# Iron shared between precipitates and wafer surfaces: an inverse problem

## Model

A model solar wafer occupies $-W/2\le x\le W/2$ and is laterally uniform and unbounded. Premises:

1. Dissolved Fe has concentration $c(x,t)$, uniform and equal to $c_0$ at $t=0$. It diffuses with a constant diffusivity $D$ during an isothermal anneal.
2. No sink releases Fe. The solubility is set to zero, so all dissolved Fe is excess.
3. Intragranular precipitates are present from the start, uniformly distributed, and fixed in number and size. They remove Fe at the rate $c/\tau$ per unit volume. There is no other bulk sink.
4. Both faces are perfect sinks.

Hence

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2}-\frac{c}{\tau},\qquad c(\pm W/2,t)=0,\qquad c(x,0)=c_0. \tag{1}$$

Define the bulk capture length $l$ and the reduced half-thickness $a$ by

$$l=\sqrt{D\tau},\qquad a=\frac{W}{2l}.$$

A bar denotes the average over the thickness. "Final" means the limit $t\to\infty$.

## Data and tasks

The readings are made up for this exercise and rounded. The thickness is $W$ = 180 µm. The sampling times are $t_1$ = 1800 s and $t_2$ = 4200 s. Thickness and times are taken as free of error. Errors of different readings are independent and are quoted as one relative standard deviation.

| Reading | Symbol | Value | Error |
|---|---|---|---|
| Initial dissolved Fe | $c_0$ | 2.00 × 10¹³ cm⁻³ | 2 % |
| Mean dissolved Fe at $t_1$ | $\bar c_1$ | 3.1 × 10¹² cm⁻³ | 5 % |
| Mean dissolved Fe at $t_2$ | $\bar c_2$ | 3.2 × 10¹¹ cm⁻³ | 5 % |
| Final Fe gained by both faces together, per wafer area | $Q$ | 1.54 × 10¹¹ cm⁻² | 3 % |
| Final Fe gained by precipitates at the mid-plane, per volume | $p_0$ | 1.56 × 10¹³ cm⁻³ | 3 % |

Tasks:

- Find $l$, $D$ and $\tau$ from the first four readings.
- Carry the errors of the readings through to these parameters.
- Find what the data fix about the precipitates.
- Use $p_0$ to test premise 4.

## 1. Forward problem

### Decay of the dissolved iron

The functions $\cos(n\pi x/W)$ with odd $n$ vanish at both faces and span the even profiles. Expanding the uniform initial state in them gives

$$c=c_0\sum_{n\ \mathrm{odd}}\frac{4(-1)^{(n-1)/2}}{n\pi}\cos\frac{n\pi x}{W}\,e^{-\lambda_nt},\qquad \lambda_n=\frac1\tau+\frac{n^2\pi^2D}{W^2}.$$

Average over the thickness and use $1/\tau=4a^2D/W^2$:

$$\bar c(t)=c_0\sum_{n\ \mathrm{odd}}\frac{8}{n^2\pi^2}\,e^{-\lambda_nt},\qquad \lambda_n=\frac{D}{W^2}\left(4a^2+n^2\pi^2\right). \tag{2}$$

Write $\lambda=\lambda_1$ for the slowest rate. The precipitates' share of this rate is

$$w=\frac{1}{\lambda\tau}=\frac{4a^2}{4a^2+\pi^2}.$$

The rate $\lambda$ fixes one combination of $D$ and $\tau$. Separating them takes a second observable.

### Final partition

Let $u(x)=\int_0^\infty c\,dt$. By (2), $c$ decays to zero, so integrating (1) over time gives

$$Du''-\frac{u}{\tau}=-c_0,\qquad u(\pm W/2)=0.$$

The precipitates finally gain $p(x)=u/\tau$ per unit volume. The solution is the constant $c_0\tau$ plus the even homogeneous solution that cancels it at the faces:

$$p(x)=\frac{u(x)}{\tau}=c_0\left[1-\frac{\cosh(x/l)}{\cosh a}\right]. \tag{3}$$

Each face receives the time-integrated outward flux, of size $-Du'(W/2)$. Thus $Q=2c_0l\tanh a$, and the fraction captured by the surfaces is

$$\boxed{f=\frac{Q}{c_0W}=\frac{\tanh a}{a}=\frac{\tanh(W/2l)}{W/2l}} \tag{4}$$

Averaging (3) gives $\bar p=c_0(1-f)$. Surfaces and precipitates together account for all the iron.

The modes give the same partition. Mode $n$ carries the share $8/(n^2\pi^2)$ of the iron and sends the part $n^2\pi^2/(4a^2+n^2\pi^2)$ of it to the faces, so

$$f=\sum_{n\ \mathrm{odd}}\frac{8}{4a^2+n^2\pi^2}.$$

The shares add to one. The part sent to the faces equals $1-w$ for $n=1$ and rises with $n$. Therefore $f>1-w$: the surfaces take more of the total than their share of the late-time rate.

At fixed $l$, (4) does not contain $D$. The partition measures a length, and the decay then supplies the time scale.

## 2. Inversion

### Uniqueness

Define the logarithmic sensitivity

$$\eta=-\frac{d\ln f}{d\ln a}=1-\frac{2a}{\sinh 2a}. \tag{5}$$

Since $\sinh 2a>2a$ for $a>0$, we have $0<\eta<1$. So $f$ falls monotonically from 1 at $a\to0$ to 0 at $a\to\infty$. Each value $0<f<1$ determines one $a$.

### Capture length

The readings give $f=Q/(c_0W)$ = 0.428. The precipitates hold the remaining fraction, 0.572. The root of (4) is $a$ = 2.29, so

$l=W/2a$ = 39.3 µm.

### Diffusivity and capture time

Keep the slowest mode of (2) at both sampling times. Then

$$\lambda=\frac{L}{t_2-t_1},\qquad L=\ln\frac{\bar c_1}{\bar c_2},\qquad D=\frac{\lambda W^2}{4a^2+\pi^2},\qquad \tau=\frac{1}{\lambda w}. \tag{6}$$

With $L$ = 2.27 and $w$ = 0.680:

- $\lambda$ = 9.46 × 10⁻⁴ s⁻¹,
- $D$ = 9.94 × 10⁻⁹ cm²/s,
- $\tau$ = 1550 s.

These are parameters of the model wafer. Its surfaces carry the share $1-w$ = 0.320 of the late-time rate, below $f$ as shown above.

The reduced half-thickness $a$ alone sets the two surface shares in the plot, $f$ of the final iron and $1-w$ of the late-time rate. Both fall monotonically from 1 toward 0, with $f$ above $1-w$ throughout. The measured $f$ = 0.428 meets its curve only once, at $a$ = 2.29, well away from the flat part at small $a$, where the partition hardly depends on $l$.

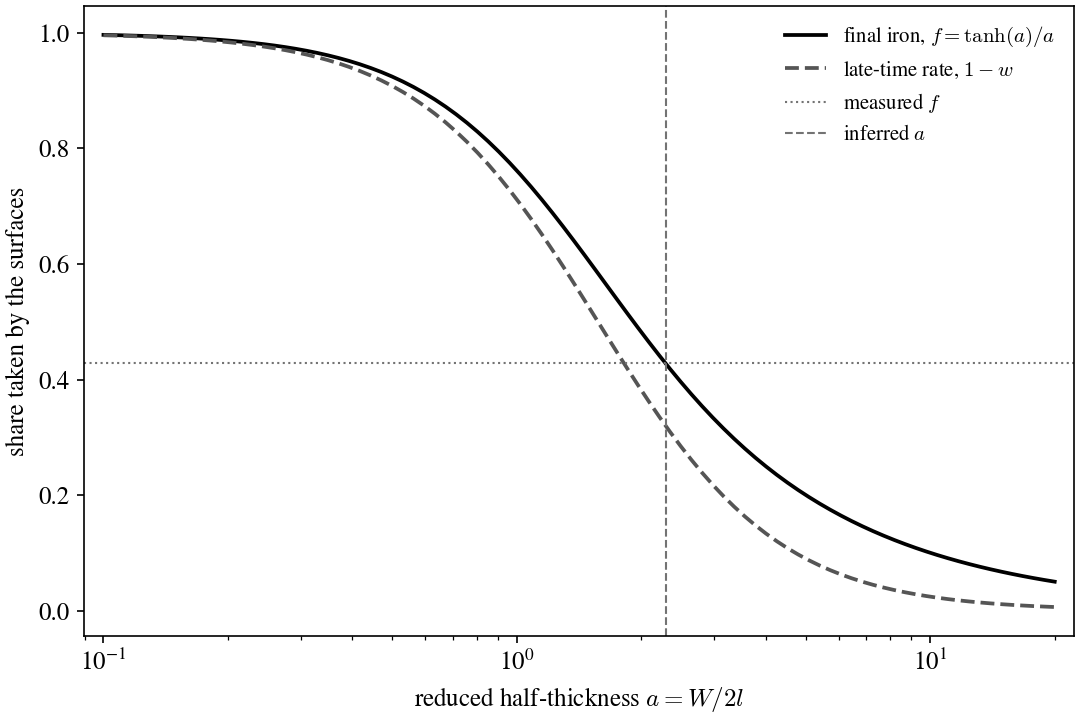

### Bias from the dropped modes

Write $\bar c=(8c_0/\pi^2)\,e^{-\lambda t}(1+\epsilon)$. For odd $n\ge3$ we have $n^2-1\ge8$, and the sum of $n^{-2}$ over these $n$ is $\pi^2/8-1$. Hence

$$0<\epsilon(t)=\sum_{n=3,5,\dots}\frac{e^{-(n^2-1)\pi^2Dt/W^2}}{n^2}\le\left(\frac{\pi^2}{8}-1\right)e^{-8\pi^2Dt/W^2}.$$

The two-point estimate in (6) exceeds the true $\lambda$ by

$$\frac{\ln[1+\epsilon(t_1)]-\ln[1+\epsilon(t_2)]}{t_2-t_1}.$$

This is positive because $\epsilon$ decreases with time. Relative to the estimate it is less than $\epsilon(t_1)/L$. With the inferred $D$, the bound on $\epsilon(t_1)$ is 0.0030, and the bias is below 0.13 %.

## 3. Propagation of errors

Convention: errors are carried to first order. The symbol $\sigma_y$ is the standard deviation of $\ln y$, that is, the relative error of $y$.

### The two intermediate quantities

From their definitions,

$$\delta\ln f=\delta\ln Q-\delta\ln c_0,\qquad \delta\ln\lambda=\frac{\delta\ln\bar c_1-\delta\ln\bar c_2}{L}.$$

Therefore

$$\sigma_f^2=\sigma_Q^2+\sigma_{c_0}^2,\qquad \sigma_\lambda^2=\frac{\sigma_{\bar c_1}^2+\sigma_{\bar c_2}^2}{L^2}.$$

The values are $\sigma_f$ = 3.6 % and $\sigma_\lambda$ = 3.1 %. The bias from the dropped modes is less than a tenth of $\sigma_\lambda$. Since $f$ and $\lambda$ share no reading, their errors are independent.

### The parameters

By (5), $\delta\ln a=-\delta\ln f/\eta$. Differentiating the factors in (6) gives

$$\frac{d\ln(4a^2+\pi^2)}{d\ln a}=2w,\qquad \frac{d\ln w}{d\ln a}=2(1-w).$$

Combine these:

$$\delta\ln l=\frac{\delta\ln f}{\eta},\qquad \delta\ln D=\delta\ln\lambda+\frac{2w}{\eta}\,\delta\ln f,\qquad \delta\ln\tau=-\delta\ln\lambda+\frac{2(1-w)}{\eta}\,\delta\ln f. \tag{7}$$

The last two add to $2\,\delta\ln l$, as $l^2=D\tau$ requires. Squaring and averaging gives

$$\sigma_l=\frac{\sigma_f}{\eta},\qquad \sigma_D^2=\sigma_\lambda^2+4w^2\sigma_l^2,\qquad \sigma_\tau^2=\sigma_\lambda^2+4(1-w)^2\sigma_l^2,$$

$$\operatorname{cov}(\ln D,\ln\tau)=4w(1-w)\sigma_l^2-\sigma_\lambda^2.$$

Here $\eta$ = 0.906, with these results:

| Parameter | Value | Relative error |
|---|---|---|
| $l$ | 39.3 µm | 4.0 % |
| $D$ | 9.9 × 10⁻⁹ cm²/s | 6.2 % |
| $\tau$ | 1550 s | 4.0 % |

An error in $f$ moves $D$ and $\tau$ in the same direction. An error in $\lambda$ moves them in opposite directions. The net correlation coefficient is 0.16. The partition readings $Q$ and $c_0$ supply 75 % of the variance of $\ln D$.

### Conditioning

The factor $1/\eta$ amplifies the error of $f$ into that of $l$.

- For $a\to\infty$, $f\simeq2l/W$ and $\eta\to1$. Each face collects the iron of a layer of thickness $l$, and $l$ has the relative error of $f$.
- For $a\to0$, $f\simeq1-a^2/3$ and $\eta\simeq2a^2/3$. The amplification diverges as $3/(2a^2)$, because the information on $l$ lies in the small difference $1-f$.

| $a$ | $f$ | $1/\eta$ |
|---|---|---|
| 1/4 | 0.980 | 24.7 |
| 1 | 0.762 | 2.23 |
| 4 | 0.250 | 1.01 |

### A check without free parameters

By (2), the slowest mode extrapolates to $8c_0/\pi^2$ at $t=0$, whatever $D$ and $\tau$ are. In the one-mode description the residual

$$z=\ln\frac{\pi^2\,\bar c_1e^{\lambda t_1}}{8c_0}$$

should therefore vanish. With $q=t_1/(t_2-t_1)$, (6) gives

$$\delta z=(1+q)\,\delta\ln\bar c_1-q\,\delta\ln\bar c_2-\delta\ln c_0.$$

Adding the three terms in quadrature gives $z$ = 0.05 ± 0.10. The residual lies within one standard deviation of zero.

## 4. What the data fix about the precipitates

Take the precipitates as perfectly absorbing spheres of radius $r$ and number density $N$, with $r\ll N^{-1/3}\ll l$. Take the diffusion field around each as stationary.

At distance $\rho$ from a centre the concentration is then $c\,(1-r/\rho)$. The current into one sphere is $4\pi Drc$. Hence

$$\frac1\tau=4\pi NrD,\qquad Nr=\frac{1}{4\pi l^2}. \tag{8}$$

The diffusivity cancels, so the partition fixes the product $Nr$ without any timing. Its value is 5200 cm⁻², with relative error $2\sigma_l$ = 8.0 %.

Equation (1) contains $N$ and $r$ through their product, so these readings cannot separate them. For an assumed radius $r$ = 20 nm, the model has $N$ = 2.6 × 10⁹ cm⁻³. The spacing $N^{-1/3}$ is 7.3 µm. It is more than a hundred times $r$ and less than a fifth of $l$.

For this assumed radius, the fixed size in premise 3 can be checked for consistency. Let each captured atom add an assumed volume $\Omega$ = 0.04 nm³. By (3) the gain is largest at the mid-plane, where one precipitate grows in volume by $p_0\Omega/N$. Since a volume gain is at least $4\pi r^2\Delta r$,

$$\frac{\Delta r}{r}\le\frac{p_0\Omega}{4\pi r^3N}=\frac{p_0\Omega\,l^2}{r^2}.$$

For the assumed $r$ and $\Omega$, this bound is 0.24 %, less than a tenth of the relative error of $Nr$.

## 5. Testing the perfect surface sink

### Finite capture velocity

Replace premise 4 by an outward flux $Sc$ at each face, with the same capture velocity $S$ on both. Define $b=D/(Sl)$, so that $b=0$ is the perfect sink.

The time integral now obeys $-Du'=Su$ at $x=W/2$. With $p=c_0[1-A\cosh(x/l)]$ this condition reads $bA\sinh a=1-A\cosh a$. Thus

$$A=\frac{1}{\cosh a+b\sinh a},\qquad f=\frac{A\sinh a}{a}=\frac{1}{a(\coth a+b)}. \tag{9}$$

At fixed $a$, a positive $b$ lowers $f$. At fixed $b$, $f$ falls as $a$ grows. A given $f$ therefore needs a smaller $a$ when $b>0$. The length found in section 2 is a lower bound on $l$ for surfaces of unknown $S$.

### An estimate independent of the surface

The mid-plane reading gives $m=p_0/c_0=1-A$. Eliminating $A$ from (9) also eliminates $b$:

$$G=\frac{Q}{W(c_0-p_0)}=\frac{\sinh a}{a},\qquad b=\frac{1}{af}-\coth a. \tag{10}$$

The sensitivity $\kappa=d\ln G/d\ln a=a\coth a-1$ is positive, so each $G>1$ determines one $a$. For the rest of this section $a$ and $l$ denote the values from (10).

The readings give $m$ = 0.78 and $G$ = 1.94. Then $a$ = 2.13, $\kappa$ = 1.19 and $l$ = 42.3 µm.

Differentiating (10) gives

$$\delta\ln G=\delta\ln Q-\frac{\delta\ln c_0-m\,\delta\ln p_0}{1-m},\qquad \delta\ln l=-\frac{\delta\ln G}{\kappa}.$$

The relative error of this $l$ is 12 %, more than twice that of section 3. The difference $c_0-p_0$ brings in the factor $1/(1-m)$ = 4.5.

### The surface parameter

Put $h=1/(af)$ and $k=(h-a/\sinh^2a)/\kappa$. From (10), $\delta b=-h\,\delta\ln f-k\,\delta\ln G$.

Here $f$ and $G$ share the readings $Q$ and $c_0$, so their errors are correlated. Expand in the independent readings before squaring:

$$\delta b=-(h+k)\,\delta\ln Q+\left(h+\frac{k}{1-m}\right)\delta\ln c_0-\frac{km}{1-m}\,\delta\ln p_0.$$

The three coefficients, signs included, are −1.92, 4.83 and −2.91. Adding the terms in quadrature gives

$b$ = 0.07 ± 0.14.

The value $b=0$ lies within one standard deviation, so the readings are consistent with perfect surface sinks. Under premises 1 to 4 the model wafer has $l$ = 39.3 ± 1.6 µm, and its surfaces capture 42.8 ± 1.5 % of the iron.